Hi Tomasz,

You asked how much to add to the anisotropy constant $K_1$ from our fixed-lattice model before comparing it with a slow torque measurement, where the crystal deforms freely. You can get it from the relaxation run below, even though the run diverges.

The model is a cubic ferromagnet with linear elasticity and round parameters, not a particular metal. At each reset, every strain takes the value that would remove its own stress if the others kept their old values. $K_1$ multiplies $S$, the direction factor in the legend, in the energy density.

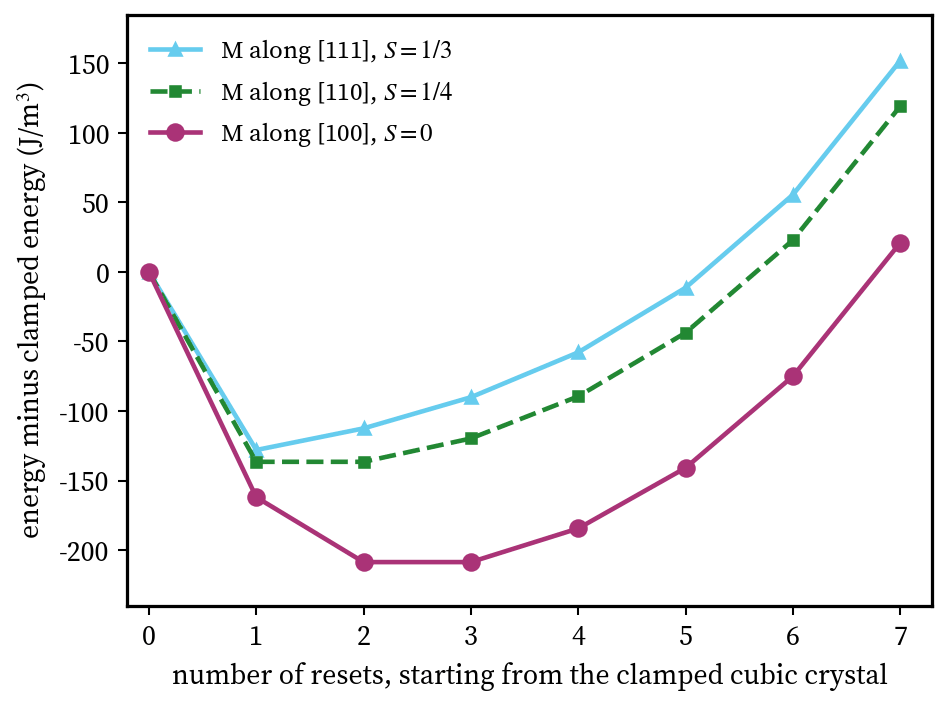

Go to the last reset and read the vertical gap between the light blue and magenta points. These directions differ in $S$ by 1/3, so three times the gap is the correction. Light blue lies higher, so the correction is positive. As a check, four times the gap between green and magenta should agree within reading error.

The gap can be trusted because the climb on the right comes from the volume, which overshoots further at each reset: its error is multiplied by $-2c_{12}/c_{11}=-1.2$, with $c_{11}=250$ and $c_{12}=150$ GPa. In this model the volume energy is the same for every magnetization direction, so it cancels in the gap.

What remains is the change of shape. The shears are settled after one reset, and the error in the other shape strains shrinks by a factor of 0.6 each time. The energy error goes as the square, so after seven resets only $0.6^{14}\approx0.0008$ of it is left. You can see this in the figure: the curves first spread apart, then rise almost in parallel.

So there is no need to rerun for $K_1$. Just don't quote any single curve, or its minimum, as a relaxed energy. Our fixed-lattice value is $-5393$ J/m³, and your correction should come to about 7% of its magnitude, making $K_1$ less negative.

Best,
Nomvula